# Lossy beam splitter and two-photon absorption

## Statement

A symmetric two-port splitter has complex transmission amplitude $t$ and reflection amplitude $r$. Its input modes are $a_1,a_2$, and its output modes are

$$b_1=t\,a_1+r\,a_2+F_1,\qquad b_2=r\,a_1+t\,a_2+F_2 .$$

The Langevin operators $F_1,F_2$ describe the absorber. Write

$$s_\pm=t\pm r,\qquad \eta_\pm=|s_\pm|^2 .$$

**1. Noise and passivity.** The Langevin operators obey

$$[F_i,F_i^\dagger]=1-|t|^2-|r|^2,\qquad [F_1,F_2^\dagger]=[F_2,F_1^\dagger]=-(t r^*+r t^*).$$

A passive absorber that supplies them exists if and only if $|t+r|\le1$ and $|t-r|\le1$.

**2. Photon pairs.** Let one photon enter each port, in matched modes, with the absorber in its vacuum state. The probabilities $L_n$ that exactly $n$ photons are lost are

$$L_0=\frac{\eta_+^2+\eta_-^2}{2},\qquad L_1=\eta_+(1-\eta_+)+\eta_-(1-\eta_-),\qquad L_2=\frac{(1-\eta_+)^2+(1-\eta_-)^2}{2}.$$

**3. Loss in pairs.** If $r=t$ or $r=-t$, with $|t|=1/2$, then $L_0=L_2=1/2$ and $L_1=0$. The splitter absorbs both photons or neither.

**4. Conducting film.** A free-standing current sheet with real sheet conductance $G$ and $y=Z_0G$, where $Z_0=\mu_0c$, has at normal incidence

$$t=\frac{2}{2+y},\qquad r=-\frac{y}{2+y}.$$

Its one-sided absorptance is at most 1/2. At the maximum, $y=2$, it satisfies the condition of item 3 with $r=-t$.

The splitter is linear: the outputs are linear in the inputs. "Two-photon absorption" here means that photons of the input pair disappear together, and no nonlinear response of the material is assumed.

## Premises and conventions

- Each port carries one wave-packet mode, and $t$ and $r$ are constant over its bandwidth. The two input photons match in spectrum, polarization, transverse profile and arrival time at the splitter.
- Inputs and outputs are bosonic: $[a_i,a_j^\dagger]=[b_i,b_j^\dagger]=\delta_{ij}$, and annihilation operators commute with one another.
- The absorber is independent of the inputs, so $F_i$ commutes with $a_j$ and $a_j^\dagger$.
- Passive means that $F_i=\sum_k L_{ik}f_k$ contains annihilation operators $f_k$ of independent absorber modes and no creation operators. In the absorber vacuum, $F_i|\mathrm{vac}\rangle=0$.
- Output $b_1$ contains the transmitted part of $a_1$ and the reflected part of $a_2$. Output $b_2$ contains the other two parts.

## Proof of the noise relations and the passivity bounds

Insert the input-output relations into the output commutators. Since the absorber and the inputs are independent, no cross terms remain:

$$1=[b_1,b_1^\dagger]=|t|^2+|r|^2+[F_1,F_1^\dagger],$$

$$0=[b_1,b_2^\dagger]=t r^*+r t^*+[F_1,F_2^\dagger].$$

Exchanging the ports gives the remaining two relations. This proves the commutators in item 1.

Now introduce the sum and difference modes

$$a_\pm=\frac{a_1\pm a_2}{\sqrt2},\qquad b_\pm=\frac{b_1\pm b_2}{\sqrt2},\qquad F_\pm=\frac{F_1\pm F_2}{\sqrt2}.$$

Adding and subtracting the input-output relations decouples them:

$$b_\pm=s_\pm a_\pm+F_\pm .$$

The noise commutators become

$$[F_\pm,F_\pm^\dagger]=1-|t|^2-|r|^2\mp(t r^*+r t^*)=1-|t\pm r|^2=1-\eta_\pm,$$

$$[F_+,F_-^\dagger]=\tfrac12\left([F_1,F_1^\dagger]-[F_1,F_2^\dagger]+[F_2,F_1^\dagger]-[F_2,F_2^\dagger]\right)=0 .$$

**Necessity.** For a passive absorber, $F_\pm$ is a sum of annihilation operators $f_k$ with some coefficients $\ell_{\pm k}$. Hence $[F_\pm,F_\pm^\dagger]=\sum_k|\ell_{\pm k}|^2\ge0$, which requires $\eta_\pm\le1$.

**Sufficiency.** If $\eta_\pm\le1$, take two independent bosonic modes $f_\pm$ and set $F_\pm=\sqrt{1-\eta_\pm}\,f_\pm$. These operators have the required commutators and contain annihilation operators alone. Item 1 is proved.

## Proof of the pair-loss probabilities

The initial state is $|\Psi\rangle=|1,1\rangle|\mathrm{vac}\rangle$. The number of surviving photons is

$$N=b_1^\dagger b_1+b_2^\dagger b_2=b_+^\dagger b_++b_-^\dagger b_- .$$

**Removing the noise.** The bosonic commutators of $b_\pm$ give the factorial moments in normal order:

$$N(N-1)=\sum_{\mu,\nu=\pm}b_\mu^\dagger b_\nu^\dagger b_\nu b_\mu .$$

The third factorial moment has the same form with three annihilation operators on the right. In a product of output annihilation operators acting on $|\Psi\rangle$, each $F_\mu$ can be moved to the right, where it annihilates the absorber vacuum. Each $b_\mu$ therefore acts as $s_\mu a_\mu$.

**At most two survivors.** Three input annihilation operators acting on two photons give zero, so $\langle N(N-1)(N-2)\rangle=0$. The operator $N$ has non-negative integer eigenvalues, for which $N(N-1)(N-2)\ge0$. Its mean can vanish only if the possible values are 0, 1 and 2.

**Mean number.** In $|1,1\rangle$ the averages $\langle a_1^\dagger a_2\rangle$ and $\langle a_2^\dagger a_1\rangle$ vanish. Thus

$$\langle a_\pm^\dagger a_\pm\rangle=\tfrac12(1+1)=1,\qquad \langle N\rangle=\eta_++\eta_- .$$

**Second factorial moment.** Since $a_1^2$ and $a_2^2$ annihilate $|1,1\rangle$,

$$a_\pm^2|1,1\rangle=\pm a_1a_2|1,1\rangle=\pm|0,0\rangle,$$

$$a_+a_-|1,1\rangle=\tfrac12(a_1^2-a_2^2)|1,1\rangle=0 .$$

The squared norms of $b_+^2|\Psi\rangle$ and $b_-^2|\Psi\rangle$ are therefore $\eta_+^2$ and $\eta_-^2$, and the mixed terms vanish:

$$\langle N(N-1)\rangle=\eta_+^2+\eta_-^2 .$$

**Probabilities.** Losing no photon means $N=2$, for which $N(N-1)=2$. Losing one means $N=1$. Hence

$$L_0=\tfrac12\langle N(N-1)\rangle,\qquad L_1=\langle N\rangle-2L_0,\qquad L_2=1-L_0-L_1 .$$

Substitution gives the three formulas of item 2. In particular,

$$L_2=1-(\eta_++\eta_-)+\tfrac12(\eta_+^2+\eta_-^2)=\tfrac12\left[(1-\eta_+)^2+(1-\eta_-)^2\right].$$

## When single-photon loss vanishes

Both terms of $L_1$ are non-negative because $0\le\eta_\pm\le1$. Thus $L_1=0$ if and only if each of $\eta_+,\eta_-$ equals 0 or 1. There are three cases:

- $\eta_+=\eta_-=1$: no photon is lost.
- $\eta_+=\eta_-=0$: both photons are lost.
- One value is 0 and the other is 1: $L_0=L_2=1/2$.

In the third case, $\eta_-=0$ gives $r=t$, and $\eta_+=1$ then gives $|t|=1/2$. Alternatively, $\eta_+=0$ gives $r=-t$, and $\eta_-=1$ again gives $|t|=1/2$. This proves item 3.

The mechanism is visible in the sum and difference modes. From $a_1^\dagger a_2^\dagger=\tfrac12(a_+^{\dagger2}-a_-^{\dagger2})$ follows

$$|1,1\rangle=\frac{|2\rangle_+|0\rangle_--|0\rangle_+|2\rangle_-}{\sqrt2}.$$

Both photons occupy the same collective mode in each component. One collective mode is fully absorbed and the other is fully preserved.

The surviving pair can leave through different ports or through one port. Acting with the output operators gives

$$b_1b_2|\Psi\rangle=(t^2+r^2)|0,0\rangle|\mathrm{vac}\rangle,\qquad b_1^2|\Psi\rangle=2tr\,|0,0\rangle|\mathrm{vac}\rangle .$$

The probability of one photon in each output is therefore $|t^2+r^2|^2$, and that of two photons in a chosen output is $2|tr|^2$. In the third case one photon leaves through each output with probability one quarter, and both leave through the same output, whichever it is, with probability one quarter. The sum is $L_0=1/2$.

## Comparison with distinguishable photons

Let the two photons instead have orthogonal polarizations. Assume that both polarizations have the same $t$ and $r$ and couple to independent absorber modes. Each photon is then lost independently with the one-sided absorptance

$$A=1-|t|^2-|r|^2=1-\frac{\eta_++\eta_-}{2}.$$

The corresponding probabilities are

$$D_0=(1-A)^2,\qquad D_1=2(1-A)A,\qquad D_2=A^2 .$$

Using the expression for $A$,

$$D_1-L_1=\frac{(\eta_+-\eta_-)^2}{2}\ge0 .$$

Matched photons are thus never more likely than these distinguishable photons to lose exactly one member. Both cases have the same mean loss, twice the absorptance $A$. At $A=1/2$ with one collective mode dark and the other absorbed, $D_1=1/2$ while $L_1=0$.

## Proof for a free-standing conducting film

Place the film at $z=0$ in vacuum. It is modelled as a current sheet whose surface current is $K=GE$, with real $G\ge0$ and tangential electric field $E$. Incidence is normal. Electric amplitudes on both sides refer to the same tangential direction, and their phases refer to the film plane.

For a wave of unit amplitude from the left, the tangential electric field is continuous:

$$1+r=t .$$

In vacuum, $H=E/Z_0$ for a right-moving wave and $H=-E/Z_0$ for a left-moving wave. Ampère's law gives $H(0^-)-H(0^+)=K$, so

$$\frac{1-r}{Z_0}-\frac{t}{Z_0}=Gt\quad\Longrightarrow\quad 1-r-t=yt .$$

Insert $r=t-1$ to obtain $2=(2+y)t$. This yields the amplitudes of item 4. Reflection symmetry gives the same amplitudes for incidence from the right. They are also the coefficients in the operator relations: for coherent inputs and a vacuum absorber, the averages of those relations must reproduce the classical amplitudes.

The collective amplitudes are

$$s_-=t-r=1,\qquad s_+=t+r=\frac{2-y}{2+y}.$$

The difference mode has zero electric field at the film and drives no current. Loss acts on the sum mode. With $\eta=\eta_+=s_+^2$ and $\eta_-=1$,

$$A=\frac{1-\eta}{2}=\frac{4y}{(2+y)^2}\le\frac12 .$$

Equality requires $\eta=0$, hence $y=2$ and $G=2/Z_0$. Then $t=1/2$ and $r=-1/2$, which proves item 4.

Away from the maximum, the general probabilities reduce to

$$L_0=\frac{1+\eta^2}{2},\qquad L_1=\eta(1-\eta),\qquad L_2=\frac{(1-\eta)^2}{2}=2D_2 .$$

For $A>0$, the film therefore absorbs a matched pair with twice the probability $D_2=A^2$ found for distinguishable photons.

With $\eta_-=1$ fixed by the film, the general probabilities reduce to functions of $y$ alone, plotted here for the loss of one or two photons from a matched pair ($L_1$, $L_2$) and from a pair with orthogonal polarizations ($D_1$, $D_2$). On either side of $y=2$ the single-photon loss $L_1$ has a maximum, and between the two it falls to zero at $y=2$, where $L_2$ reaches its peak of 1/2. For orthogonal polarizations there is no such dip: $D_1$ is itself largest at $y=2$.

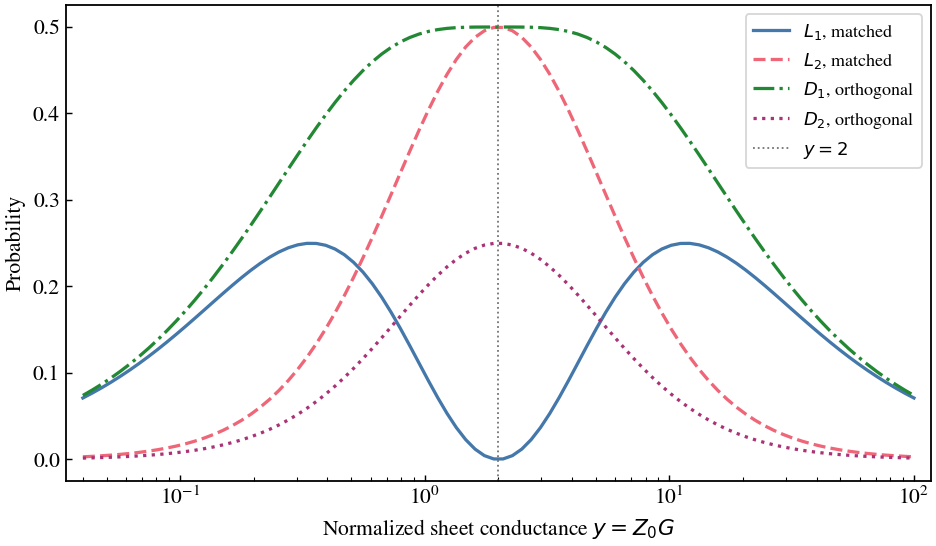

## Numerical illustration: a model NbN film

Consider a free-standing film of rock-salt NbN, with an assumed thickness of 16 cubic cells. The compiled lattice constant is 4.391 Å (John G. Wright, 2023), and the film is assumed to keep this value. Its thickness is

$$d=n_{\rm cell}\,a_{\rm cell},$$

which gives 7.03 nm. The conductivity at the photon frequency is assumed real, with $\sigma=$ 5.5 × 10⁵ S/m, and the film is treated as the current sheet above. The optical results therefore belong to this model.

The sheet conductance is $G=\sigma d$. The sheet resistance $1/G$ is 259 Ω, compared with $Z_0/2=$ 188 Ω at maximum absorption. It follows that

- $y=Z_0\sigma d=$ 1.456
- $t=$ 0.5788 and $r=$ -0.4212
- $\eta=(t+r)^2=$ 0.0248
- $A=$ 0.4876

The loss probabilities for one photon incident from each side are:

| Photons lost | Matched photons, $L_n$ | Orthogonal polarizations, $D_n$ |
|---|---:|---:|
| 0 | 0.5003 | 0.2626 |
| 1 | 0.0242 | 0.4997 |
| 2 | 0.4755 | 0.2378 |

In this model film, matching the photons lowers the probability of losing exactly one from 0.4997 to 0.0242, while the mean number lost remains 0.9752.